**Student:** The supercycle rule for Al-doped ZnO looks like mere counting. Where is the assumption?

**Lecturer:** Let us count. A supercycle is $m$ cycles A (diethylzinc, water), then $n$ cycles B (trimethylaluminium, water). On its own bulk oxide, a cycle deposits $g=h\rho N_{\rm Av}z/M$ cations per area. Here $h$ is the growth per cycle, $\rho$ the mass density, $N_{\rm Av}$ Avogadro's number, $z$ the cations per formula unit and $M$ the molar mass. If no cycle removes cations, and each deposits its own $g$ whatever surface it meets, the aluminium cation fraction is

$$x_0=\frac{ng_B}{mg_A+ng_B}.$$

Independence of the surface enters where we replace the sum over zinc cycles by $mg_A$, and likewise for aluminium.

**Student:** But the first zinc cycle lands on aluminium oxide. Why should it deposit $g_A$?

**Lecturer:** Counting does not require it to. Drop the assumption for A and keep it for B. Suppose the B cycles leave a fraction $d$ of the surface blocked to zinc, regardless of $n$ and of earlier cycles. Each A cycle deposits $g_A$ per open area, after which a fraction $q$ of the blocked area remains blocked. Both $d$ and $q$ are assumed parameters between 0 and 1. The $k$th A cycle then deposits $g_A(1-dq^{k-1})$, and the geometric sum gives

$$\sum_{k=1}^{m}g_A\left(1-dq^{k-1}\right)=g_A(m-L),\qquad L=d\,\frac{1-q^m}{1-q}.$$

So $L$ counts the zinc cycles lost to nucleation.

**Student:** Surely a nucleation delay averages out in a thick film.

**Lecturer:** This one recurs in every supercycle, so repetition leaves the fraction at

$$x=\frac{ng_B}{(m-L)g_A+ng_B}=\frac{x_0}{1-\varepsilon},\qquad \varepsilon=\frac{L}{m}(1-x_0).$$

Since $0<L<m$, we have $0<\varepsilon<1$: the film is richer in aluminium than the rule says. To first order,

$$x\approx x_1=x_0(1+\varepsilon).$$

Because $x_1=x(1-\varepsilon^2)$, this falls short of $x$ by the fraction $\varepsilon^2$.

**Student:** Is the correction large enough to matter?

**Lecturer:** Wurtzite ZnO has two zinc atoms in a cell of volume $\sqrt3a^2c/2$, so $g_A=4h_A/(\sqrt3a^2c)$. The compiled lattice constants (arXiv:1206.3780) are $a$ = 3.25 Å and $c$ = 5.207 Å. An assumed $h_A$ = 0.2 nm gives $g_A$ = 8.40 nm⁻². For Al₂O₃, with $z=2$ and a formula mass of 101.96 amu, assume $h_B$ = 0.1 nm and $\rho$ = 3.0 g/cm³. Then $g_B$ = 3.54 nm⁻².

With $m$ = 19 and $n$ = 1, the rule gives $x_0$ = 2.17%. Assuming $d$ = 0.8 and $q$ = 0.7, we lose $L$ = 2.66 cycles, and $\varepsilon$ = 0.137. The first correction raises the fraction to $x_1$ = 2.47%, and the full model gives $x$ = 2.52%. That is a relative increase of 15.9% over the rule.

**Student:** But you chose $d$ and $q$. How could I expose the assumption without knowing them?

**Lecturer:** Those numbers are indeed the model's. For a test, double both $m$ and $n$. The rule depends on their ratio and predicts no change. In the model, $L/m$ is multiplied by $(1+q^m)/2<1$, so the aluminium fraction drops. With our parameters it goes from 2.52% to 2.33% at the same cycle ratio.

What happens if we keep lengthening the supercycle at this ratio? The plot shows the aluminium fraction when $m$ = 19 and $n$ = 1 are both multiplied by a factor $s$, whose whole values are possible recipes, with $d$ = 0.8 and $q$ = 0.7 held fixed. The rule stays at 2.17%, while the full model, with $x_1$ just below it, falls toward that value roughly as $1/s$, because nearly the same loss $L$ is spread over more zinc cycles.

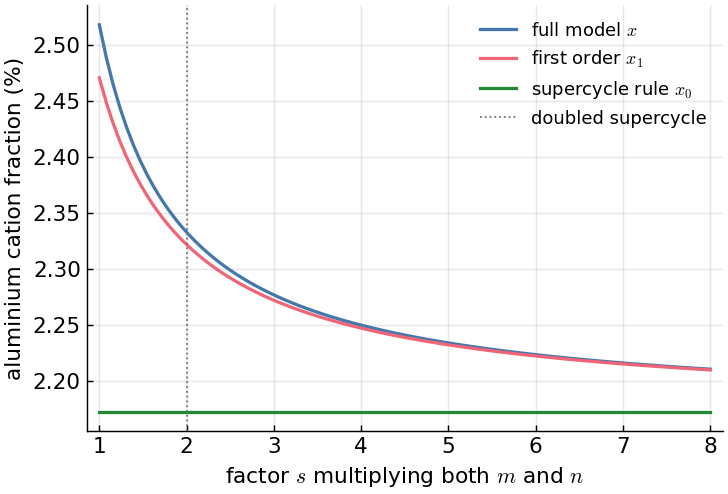

